# An electron takes two routes past the same energy

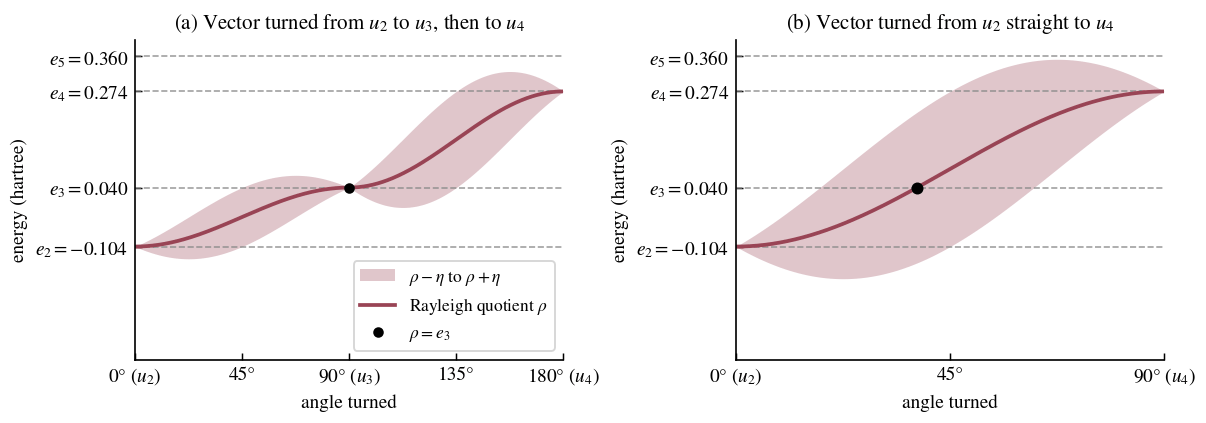

Follow an electron in an invented one-dimensional model, not a real material. It starts in state $u_2$, with the definite energy $e_2$. We change its state step by step until it reaches $u_4$. The angle tracks the mixing, the dark curve gives the electron's average energy, and the band reaches one standard deviation to either side.

On the left, the electron travels by way of $u_3$. At the black dot the band closes to a point: every energy measurement would now give $e_3$.

On the right, it skips $u_3$ and is always a blend of $u_2$ and $u_4$. Its average still passes through $e_3$, again marked by a dot. The dot's height gives the recipe. It lies $0.144$ hartree above $e_2$, on a climb of $0.378$ hartree to $e_4$, so the share of $u_4$ is $0.144/0.378 \approx 0.38$.

Measure the energy here and you get $e_2$ about 62 times in 100, and $e_4$ otherwise. You never get $e_3$, the average itself.

The band gives the blend away: a state with one definite energy has no spread, yet at the right-hand dot the band reaches $0.18$ hartree either way. A computer program hunting for $u_3$ should therefore check the spread as well as the average.